## Berreman absorption of native Al₂O₃ on Al: what does "nearly perfect metal" leave out?

For a film of thickness $d\ll\lambda$ and permittivity $\varepsilon$ on a perfect metal, p-polarised light at incidence angle $\theta$, away from grazing, is absorbed by

$$1-R_p=\frac{8\pi d}{\lambda}\,\frac{\sin^2\theta}{\cos\theta}\,\operatorname{Im}\!\left(-\frac1\varepsilon\right).$$

I want to use this for the native oxide on aluminium, with an assumed thickness of 3 nm, at $\theta=$ 75°. The metal there has a finite permittivity. Where does the perfect metal enter the derivation, and how much changes if I drop it?

---

## Answer

It enters as one boundary value: the tangential electric field at the metal is set to zero. Dropping it adds a term to $1-R_p$ that does not depend on the film. In the model of your oxide below, that term is larger than the film's own absorption. Dividing by the reflectance of the bare metal removes the leading error.

### Where the assumption enters

Take vacuum above, an isotropic, non-magnetic film at $0<z<d$, and a thick metal below. Fields vary as $e^{-i\omega t}$, so absorption means $\operatorname{Im}\varepsilon>0$. Write $k=2\pi/\lambda$, $s=\sin\theta$, $C=\cos\theta$, and let $Z_0$ be the vacuum impedance.

For p polarisation, Maxwell's equations in the film couple $E_x$ and $h=Z_0H_y$:

$$h'=ik\varepsilon E_x,\qquad E_x'=ik\left(1-\frac{s^2}{\varepsilon}\right)h .$$

The ratio $\zeta=E_x/h$ is continuous across each interface and obeys

$$\zeta'=ik\left(1-\frac{s^2}{\varepsilon}\right)-ik\varepsilon\,\zeta^2 .$$

At the metal it starts from

$$\zeta(d)=\zeta_m=\frac{\sqrt{\varepsilon_m-s^2}}{\varepsilon_m},$$

with the root whose imaginary part is positive. **A perfect metal means $|\varepsilon_m|\to\infty$, hence $\zeta_m=0$.** This is the assumption to drop.

### The first correction

Let $kd$ and $|\zeta_m|$ both be small, of order $\delta$, at fixed $\varepsilon$ and $\theta$. Then $\zeta$ is of order $\delta$ throughout the film. The term with $\zeta^2$, integrated over the thickness, is of order $\delta^3$. At the top surface

$$\zeta(0)=\zeta_m-ikd\left(1-\frac{s^2}{\varepsilon}\right)+O(\delta^3).$$

In vacuum, the incident and reflected waves give $\zeta(0)=C(1-r)/(1+r)$, where $r$ is the ratio of their magnetic fields. So $r=(C-\zeta)/(C+\zeta)$, and

$$1-R_p=\frac{4C\operatorname{Re}\zeta}{|C+\zeta|^2}=4u-8u^2+O(\delta^3),\qquad u=\frac{\operatorname{Re}\zeta(0)}{C}.$$

The real part splits into a film part and a metal part, $u=x+u_m$:

$$x=kd\,\frac{s^2}{C}\operatorname{Im}\!\left(-\frac1\varepsilon\right),\qquad u_m=\frac{\operatorname{Re}\zeta_m}{C}.$$

Therefore

$$\boxed{1-R_p=4x+4u_m-8(x+u_m)^2+O(\delta^3)}$$

The term $4x$ is your formula. The first correction for a real metal is $4u_m$, the leading absorption of the bare metal.

### How large it is for the oxide

I use a model of the oxide and the metal, so the numbers below belong to the model. The oxide has one assumed vibrational oscillator. With $\nu=1/\lambda$,

$$\varepsilon=\varepsilon_\infty\frac{\nu_{LO}^2-\nu^2-i\gamma\nu}{\nu_{TO}^2-\nu^2-i\gamma\nu},$$

where the assumed values are $\varepsilon_\infty=$ 2.8, $\nu_{TO}=$ 650 cm⁻¹, $\nu_{LO}=$ 950 cm⁻¹ and $\gamma=$ 120 cm⁻¹. The metal follows the Drude form

$$\varepsilon_m=1-\frac{\nu_p^2}{\nu^2+i\Gamma\nu},$$

with assumed $\nu_p=$ 100000 cm⁻¹ and $\Gamma=$ 800 cm⁻¹. 

For this oscillator,

$$\nu\operatorname{Im}\!\left(-\frac1\varepsilon\right)=\frac{\nu_{LO}^2-\nu_{TO}^2}{\varepsilon_\infty}\,\frac{\gamma\nu^2}{(\nu_{LO}^2-\nu^2)^2+\gamma^2\nu^2}.$$

Dividing the last fraction above and below by $\nu^2$ shows that it is largest at $\nu=\nu_{LO}$. Thus $4x$ peaks at the longitudinal optical mode. There $\operatorname{Im}(-1/\varepsilon)=$ 1.50, $kd=$ 0.00179 and $\operatorname{Re}\zeta_m=$ 0.00373. At 75° this gives:

| Contribution to $1-R_p$ | Value |
|---|---:|
| Film on perfect metal, $4x$ | 0.0388 |
| First correction, $4u_m$ | 0.0576 |
| Second order, $-8(x+u_m)^2$ | −0.00465 |
| Sum | 0.0918 |
| Full three-medium formula | 0.0917 |

The last row uses no expansion. With $\zeta_0=C$, $q=k\sqrt{\varepsilon-s^2}$, $\zeta_1=q/(k\varepsilon)$ and $\zeta_2=\zeta_m$, it is

$$r=\frac{r_{01}+r_{12}e^{2iqd}}{1+r_{01}r_{12}e^{2iqd}},\qquad r_{ij}=\frac{\zeta_i-\zeta_j}{\zeta_i+\zeta_j}.$$

The first correction is 1.48 times the film term. If you assigned all of $4(x+u_m)$ to the film, you would infer a thickness of 7.45 nm instead of 3 nm.

### A steeper angle does not remove it

Both terms carry the factor $1/\cos\theta$, which cancels in their ratio:

$$\frac{u_m}{x}=\frac{\operatorname{Re}\zeta_m}{kd\,\sin^2\theta\,\operatorname{Im}(-1/\varepsilon)}.$$

To leading order in $1/\varepsilon_m$, $\zeta_m=\varepsilon_m^{-1/2}$ is independent of angle. The ratio then cannot fall below its value for $\sin^2\theta=1$, which is 1.38 in this model. That number bounds the ratio; the expansion itself still requires $|\zeta|\ll\cos\theta$.

The two terms do differ in spectrum. From $\nu_{LO}-\gamma/2$ to $\nu_{LO}+\gamma/2$, the metal term goes from 0.0571 to 0.0580. The film term starts at 0.0188, rises to 0.0388 at $\nu_{LO}$, and falls to 0.0200. The film therefore appears as a peak on a slowly varying background.

The metal term lies above the film term throughout the plotted range, but only the film term gives the total its peak near $\nu_{LO}$. The curves show $4x$, $4u_m$ and the boxed result for $1-R_p$ without its $O(\delta^3)$ remainder, against wavenumber, for the model oxide of 3 nm at $\theta=$ 75°.

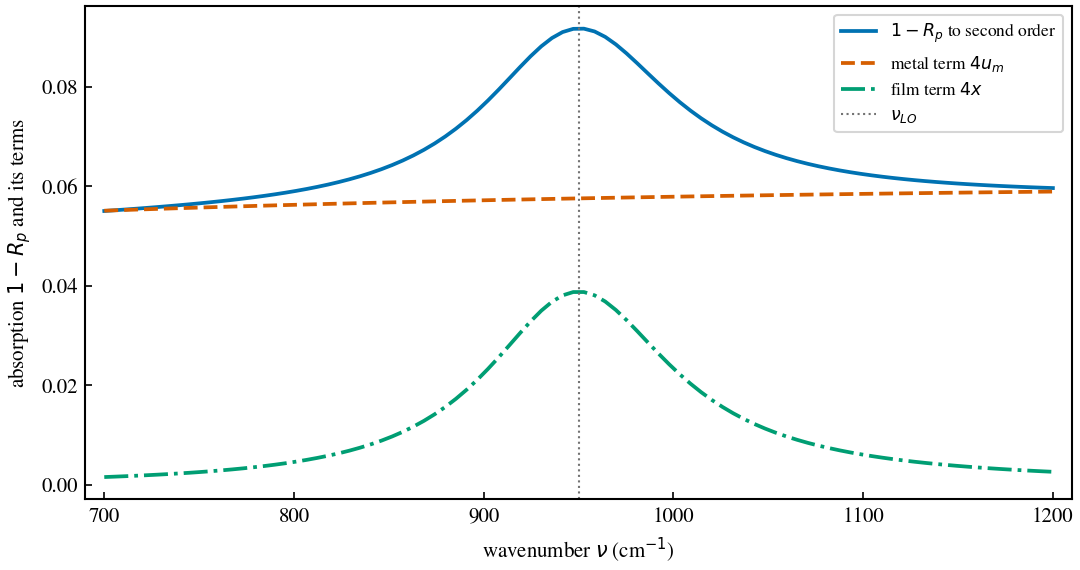

### What to compare with your formula

Let $R_0$ be the reflectance of the same metal without the film. Subtracting the boxed result at $d=0$ gives

$$R_0-R_p=4x\,(1-4u_m-2x)+O(\delta^3).$$

The metal thus also reduces the film's signal, by the relative amount $4u_m$. But $R_0=1-4u_m+O(\delta^2)$, so division cancels that factor:

$$\frac{R_0-R_p}{R_0}=4x(1-2x)+O(\delta^3).$$

The remaining $-2x$ comes from the film's thickness and is present on a perfect metal too. In the model, the full formula gives a normalised drop of 0.0380, against 0.0381 from this expression and 0.0388 from $4x$ alone.

So use your formula for $(R_0-R_p)/R_0$, with the bare metal as reference. For $1-R_p$ itself, add $4\operatorname{Re}\zeta_m/\cos\theta$.